# Laser-induced fluorescence of a displaced oscillator: response to five changes

## Question

A model diatomic radical in an etch plasma has atomic masses 28 amu and 35 amu, with reduced mass $\mu$. Its lower and upper electronic states have harmonic potentials with the same force constant $k=\mu\omega^2$. The bond extension $x$ is measured from the lower minimum, and the upper minimum lies at $x=d>0$. The Huang–Rhys factor is

$$S=\frac{\mu\omega d^2}{2\hbar}=\frac{kd^2}{2\hbar\omega}.$$

The assumed parameters of the model are $\hbar\omega$ = 60 meV, $S$ = 3, and a half width $\hbar\Gamma$ = 0.006 meV common to all upper levels. All numerical results belong to this model.

Lower levels are numbered $n$ and upper levels $v$, and $\omega_{00}$ is the frequency of the transition between the two lowest levels. A weak monochromatic laser of frequency $\omega_L$ excites the molecule from $n=0$. In the reference case it is resonant with $v=1$. Take the transition dipole as independent of $x$, leave out rotation, collisions and pure dephasing, and keep the resonant term of the Kramers–Heisenberg–Dirac (KHD) amplitude.

**(a)** Derive the relative strengths $I_n$ of the emission lines, their nodes, and the mean and variance of $n$.

Each of the following changes is made separately, starting from the reference case. Predict its effect by reasoning, then calculate it.

**(b)** The laser is retuned to $v=0$ or to $v=2$.

**(c)** The displacement $d$ grows by 5 % at fixed $k$, $\mu$ and $\omega_{00}$.

**(d)** The atom of mass 35 amu is replaced by an isotope of mass 37 amu. The potentials are unchanged, and the laser follows $v=1$.

**(e)** The width $\Gamma$ is doubled at fixed transition dipole.

**(f)** The laser is detuned from $v=1$ by 0.6 meV in either direction.

## Solution

### (a) The reference pattern

**Overlaps.** Let $a$ be the lowering operator of the lower state, so that $x=\sqrt{\hbar/2\mu\omega}\,(a+a^\dagger)$, and put $\lambda=\sqrt S$. The lowering operator of the upper state is $b=a-\lambda$. Primes mark upper-state kets. The condition $b|0'\rangle=0$ gives $\langle n|0'\rangle=e^{-S/2}\lambda^n/\sqrt{n!}$. Expanding $|v'\rangle=(a^\dagger-\lambda)^v|0'\rangle/\sqrt{v!}$ by the binomial theorem then gives

$$\langle n|v'\rangle=\frac{e^{-S/2}\lambda^{n-v}}{\sqrt{n!\,v!}}\,P_v(n),\tag{1}$$

$$P_v(n)=\sum_{j=0}^{v}\binom vj(-S)^{v-j}\,n(n-1)\cdots(n-j+1)=v!\,L_v^{(n-v)}(S).$$

Here $L$ is the associated Laguerre polynomial, and the product is 1 for $j=0$. The first three polynomials are

$$P_0=1,\qquad P_1=n-S,\qquad P_2=n(n-1)-2Sn+S^2.$$

Setting $n=0$ gives the absorption amplitudes $c_v=\langle v'|0\rangle=e^{-S/2}(-\lambda)^v/\sqrt{v!}$.

**Collapse of the KHD sum.** Apart from a constant factor, the amplitude for ending in level $n$ is

$$A_n=\langle n|\psi\rangle,\qquad |\psi\rangle=\sum_v\frac{c_v\,|v'\rangle}{\omega_L-\omega_{00}-v\omega+i\Gamma}.\tag{2}$$

The emitted photon has energy $E=\hbar\omega_L-n\hbar\omega$. We define the line strength as $I_n=|A_n|^2/\langle\psi|\psi\rangle$, which is the photon count divided by the cube of the emitted frequency and normalised to unit sum. All averages below use the weights $I_n$, and $\langle\psi|\psi\rangle=\sum_n|A_n|^2$ is called the total strength.

On resonance with level $v$, that level contributes $c_v^2/\Gamma^2$ to the total strength. Every other level is detuned by at least $\omega$, so together they contribute at most $(1-c_v^2)/\omega^2$. The ratio $\eta$ of their contribution to the resonant one therefore obeys

$$\eta\le\frac{\Gamma^2}{\omega^2}\,\frac{1-c_v^2}{c_v^2}.$$

The sum collapses to one level when $\Gamma\ll\omega|c_v|$. For $v=0$, 1 and 2 the largest of the three bounds is 1.9 × 10⁻⁷. In this limit $I_n=\langle n|v'\rangle^2$, and for $v=1$

$$\boxed{I_n=e^{-S}\,\frac{S^{\,n-1}(n-S)^2}{n!}}\tag{3}$$

**Nodes.** By (1), orthonormality of the kets $|v'\rangle$ makes the $P_v$ orthogonal polynomials in $n$ for the Poisson weight $e^{-S}S^n/n!$. By the theorem on zeros of orthogonal polynomials, $P_v$ has $v$ simple zeros at positive $n$, with $n$ treated as continuous. These are the $v$ nodes of the envelope. A line is dark when a node falls on an integer.

**Moments.** The lower-state number operator is

$$a^\dagger a=b^\dagger b+S+\lambda(b+b^\dagger).\tag{4}$$

In the state $|v'\rangle$ the first two terms have the sharp value $v+S$. The last term has zero mean and mean square $S(2v+1)$. Hence

$$\bar n=v+S,\qquad\sigma_n^2=S(2v+1).\tag{5}$$

On resonance $E=\hbar\omega_{00}+(v-n)\hbar\omega$, so the centre and the standard deviation of the emission are

$$\bar E=\hbar\omega_{00}-S\hbar\omega,\qquad\sigma_E=\hbar\omega\sqrt{S(2v+1)}.\tag{6}$$

**Reference values.** The parameters correspond to $d$ = 0.164 Å. The pattern has $\bar n$ = 4 and $\sigma_n$ = 3. Its centre lies 180 meV below $\hbar\omega_{00}$, and $\sigma_E$ = 180 meV. The single node lies at $n=S$, so line 3 is dark and separates two lobes.

### (b) Pumping another level

**Prediction.** The vertical gap between the potentials is $\hbar\omega_{00}+\tfrac12kd^2-kdx$, which is linear in $x$. Every upper level has the mean position $d$, so the centre of the emission should stay fixed. An extra quantum of excitation must then remain in the molecule and raise $\bar n$ by one. The spread of $x$ grows as $\sqrt{2v+1}$, so the band should narrow for $v=0$ and widen for $v=2$. The number of nodes follows $v$.

**Calculation.** Equation (1) gives these strengths.

| $n$ | $v=0$ | $v=1$ | $v=2$ |
|---|---|---|---|
| 0 | 0.050 | 0.149 | 0.224 |
| 1 | 0.149 | 0.199 | 0.075 |
| 2 | 0.224 | 0.075 | 0.012 |
| 3 | 0.224 | 0 | 0.112 |
| 4 | 0.168 | 0.056 | 0.084 |
| 5 | 0.101 | 0.134 | 0.006 |
| 6 | 0.050 | 0.151 | 0.025 |
| 7 | 0.022 | 0.115 | 0.097 |
| 8 | 0.008 | 0.068 | 0.130 |

For $v=0$ the pattern is a Poisson distribution without a node, with $\bar n$ = 3 and $\sigma_E$ = 104 meV. For $v=2$ it has $\bar n$ = 5 and $\sigma_E$ = 232 meV. By (6), $\bar E$ is the same in all three cases.

The zeros of $P_2$ are

$$n_\pm=S+\tfrac12\pm\sqrt{S+\tfrac14},$$

that is, 1.70 and 5.30. Lines 2 and 5 become the minima, and the formerly dark line 3 carries 11.2 % of the strength.

The level number $n$ is treated as continuous in the figure, which shows the envelopes of $I_n$ for $v=0$, 1 and 2 at $S$ = 3, with points marking the lines of the reference case. The envelope has no node for $v=0$, one at $n=S$ for $v=1$, and two at $n_\pm$, on either side of $S$, for $v=2$. With each extra quantum of excitation the pattern gains a lobe and spreads over more lines.

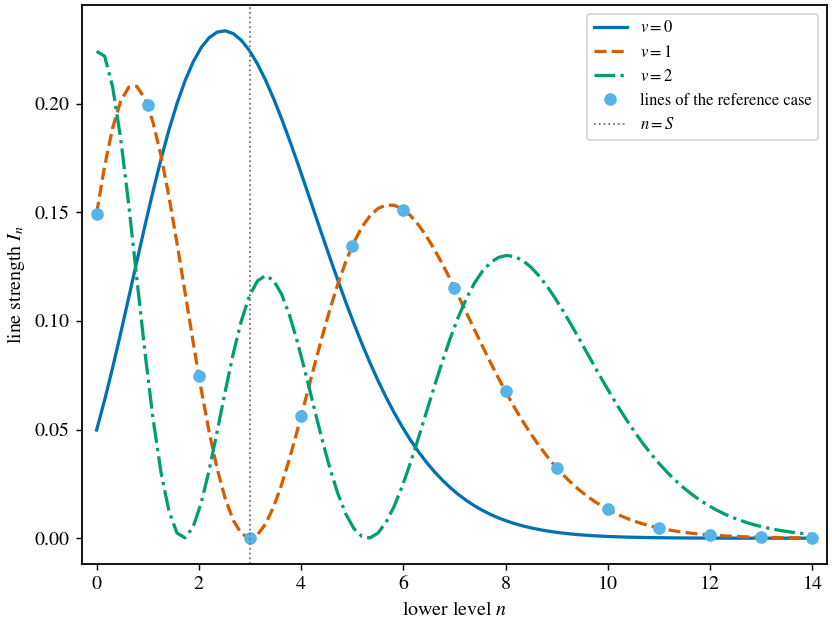

The total strength is proportional to $c_v^2$. Relative to the reference it is multiplied by $1/S$ for $v=0$ and by $S/2$ for $v=2$.

### (c) A larger displacement

**Prediction.** Since $S\propto d^2$, the node and the mean move to higher $n$. The node recedes from line 2, which should gain, and approaches line 4, which should lose. Line 3 reappears. On the outer flanks, line 0 should lose and the high-$n$ tail should gain. By (6), the width grows in proportion to $d$.

**Calculation.** For $n\ne S$, the logarithmic derivative of (3) is

$$R_n=\frac{\partial\ln I_n}{\partial\ln S}=n-1-S-\frac{2S}{n-S}=\frac{(n-S)^2-(n+S)}{n-S}.\tag{7}$$

At $S=3$ this factorises as $R_n=(n-1)(n-6)/(n-3)$. Lines 0, 4 and 5 therefore lose, while line 2 and the lines from 7 upward gain. Lines 1 and 6 are stationary. Because

$$\frac{\partial R_n}{\partial\ln S}=-S-\frac{2Sn}{(n-S)^2}<0,$$

these two lines are at maxima as functions of $S$, and they lose in second order for either sign of the change.

The new value is $S$ = 3.308, an increase of 10.25 %. The table compares the first-order estimate $R_n\,\Delta S/S$ of the relative change with the value from (3).

| $n$ | First order (%) | From (3) (%) |
|---|---|---|
| 0 | -20.5 | -18.9 |
| 1 | 0 | -2.1 |
| 2 | 41.0 | 38.6 |
| 4 | -61.5 | -52.7 |
| 5 | -20.5 | -22.2 |
| 6 | 0 | -3.5 |
| 7 | 15.4 | 12.5 |
| 8 | 28.7 | 28.2 |

Line 3 reappears with $I_3$ = 0.00631. The mean rises to $\bar n$ = 4.31, the centre moves to lower photon energy by 18.4 meV, and $\sigma_E$ grows to 189 meV.

### (d) A heavier isotope

**Prediction.** With $k$ and $d$ fixed, $\omega\propto\mu^{-1/2}$ and $S\propto\mu^{1/2}$. The product $S\hbar\omega=\tfrac12kd^2$ does not contain the mass. Neither does $\omega_{00}$, because the equal zero-point energies of the two states cancel. The centre of the emission therefore stays fixed.

The heavier molecule has a narrower vibrational wavefunction, so its band should be narrower in energy. Its levels are also more closely spaced. Equations (5) and (6) combine the two effects:

$$\sigma_E\propto\mu^{-1/4},\qquad\sigma_n\propto\mu^{1/4}.$$

The band narrows in energy while spreading over more lines. The node moves off the integer, so line 3 should reappear in proportion to $(\Delta S)^2$.

**Calculation.** The reduced mass rises by 2.46 %. The vibrational quantum falls to 59.27 meV, so the laser photon energy must be lowered by 0.725 meV. The Huang–Rhys factor becomes 3.037, and the node and $\bar n$ both rise by $\Delta S$ = 0.0367. The width $\sigma_n$ grows by 0.610 %, and $\sigma_E$ falls by 0.606 %.

Expanding (3) about $S=3$ gives

$$I_3\simeq\tfrac32e^{-3}(\Delta S)^2.$$

This estimate is 1.01 × 10⁻⁴, and (3) itself gives 9.93 × 10⁻⁵.

### (e) A doubled level width

**Prediction.** The resonant amplitude in (2) is proportional to $1/\Gamma$, so the total strength should fall to a quarter. Line 3 receives no amplitude from $v=1$. It is fed by the other levels, whose denominators are independent of $\Gamma$ to lowest order. Its absolute strength should therefore stay the same while its share $I_3$ grows fourfold.

**Calculation.** Define the detuning $\delta=\omega_L-\omega_{00}-\omega$ and the complex parameter $\epsilon=(\delta+i\Gamma)/\omega$. The denominators in (2) become $\omega(\epsilon+1-v)$. Dividing by the coefficient of $|1'\rangle$ gives

$$|\psi\rangle\propto|1'\rangle+\sum_{v\ne1}\frac{c_v}{c_1}\,\frac{\epsilon}{\epsilon+1-v}\,|v'\rangle.\tag{8}$$

We expand for $|\epsilon|\ll|c_1|$. At $\delta=0$ the first-order admixture is imaginary and the overlaps are real, so the shares of the bright lines have no term linear in $\Gamma$. For the dark line, $\langle3|1'\rangle=0$ leaves

$$I_3\simeq|\epsilon|^2B^2,\qquad B=\sum_{v\ne1}\frac{c_v\,\langle3|v'\rangle}{c_1\,(1-v)}.\tag{9}$$

With sums carried to $v=30$, $B^2$ = 0.495. Equation (9) predicts $I_3$ = 4.95 × 10⁻⁹ at the reference width. The unexpanded sum (2) gives 4.95 × 10⁻⁹ at that width and 1.98 × 10⁻⁸ at twice that width, a ratio of 4.00. The total strength is multiplied by 0.250, as predicted.

### (f) A detuned laser

**Prediction.** A detuning gives $\epsilon$ a real part, so the admixed levels interfere with $v=1$ in first order. The operator $x$ connects $v=1$ to its neighbours $v=0$ and $v=2$, and these shift the mean bond length of the state $|\psi\rangle$.

The initial state lies on the short-bond side of the upper minimum, so amplitudes with the signs of the $c_v$ add on that side. For $\delta>0$, the real part of the denominator of $v=0$ has the same sign as that of $v=1$, and this neighbour shortens the bond. The denominator of $v=2$ has the opposite sign, and this neighbour lengthens it.

Including the matrix elements of $b+b^\dagger$, their weights are $|c_0/c_1|=1/\lambda$ and $\sqrt2\,|c_2/c_1|=\lambda$. For $S>1$ the lengthening wins. A longer bond lies higher on the lower potential, so $\bar n$ should rise for $\delta>0$ and fall for $\delta<0$.

**Calculation.** Write $\psi_v$ for the coefficients in (8). Equation (4) gives

$$\bar n=S+\frac{\sum_v\left[v|\psi_v|^2+2\lambda\sqrt{v+1}\,\mathrm{Re}(\psi_v^*\psi_{v+1})\right]}{\sum_v|\psi_v|^2}.\tag{10}$$

To first order, $\psi_0=-\epsilon/\lambda$, $\psi_1=1$ and $\psi_2=\epsilon\lambda/\sqrt2$, and the higher levels do not contribute to (10). Therefore

$$\Delta\bar n\simeq2\lambda\left(\lambda-\frac1\lambda\right)\mathrm{Re}\,\epsilon=2(S-1)\frac{\delta}{\omega}.\tag{11}$$

For $|\delta|/\omega$ = 0.0100, this predicts a shift of magnitude 0.0400 with the sign of $\delta$. The unexpanded expression (10) gives 0.0404 for positive detuning and −0.0396 for negative detuning.

The dark line fills for either sign. Equation (9) predicts $I_3$ = 4.95 × 10⁻⁵, and the sum (2) gives 4.97 × 10⁻⁵ for positive and 4.93 × 10⁻⁵ for negative detuning. The total strength is multiplied by about $\Gamma^2/(\delta^2+\Gamma^2)$ = 1.0 × 10⁻⁴.

Each line moves in photon energy by $\hbar\delta$, while the redistribution of strength moves the centre by $-\hbar\omega\,\Delta\bar n$. The net shift is

$$\Delta\bar E\simeq(3-2S)\,\hbar\delta.$$

For $S>3/2$ the centre moves against the laser. In the model, raising the laser photon energy by 0.6 meV raises the energy of every line by that amount and lowers the centre of the emission by 1.8 meV.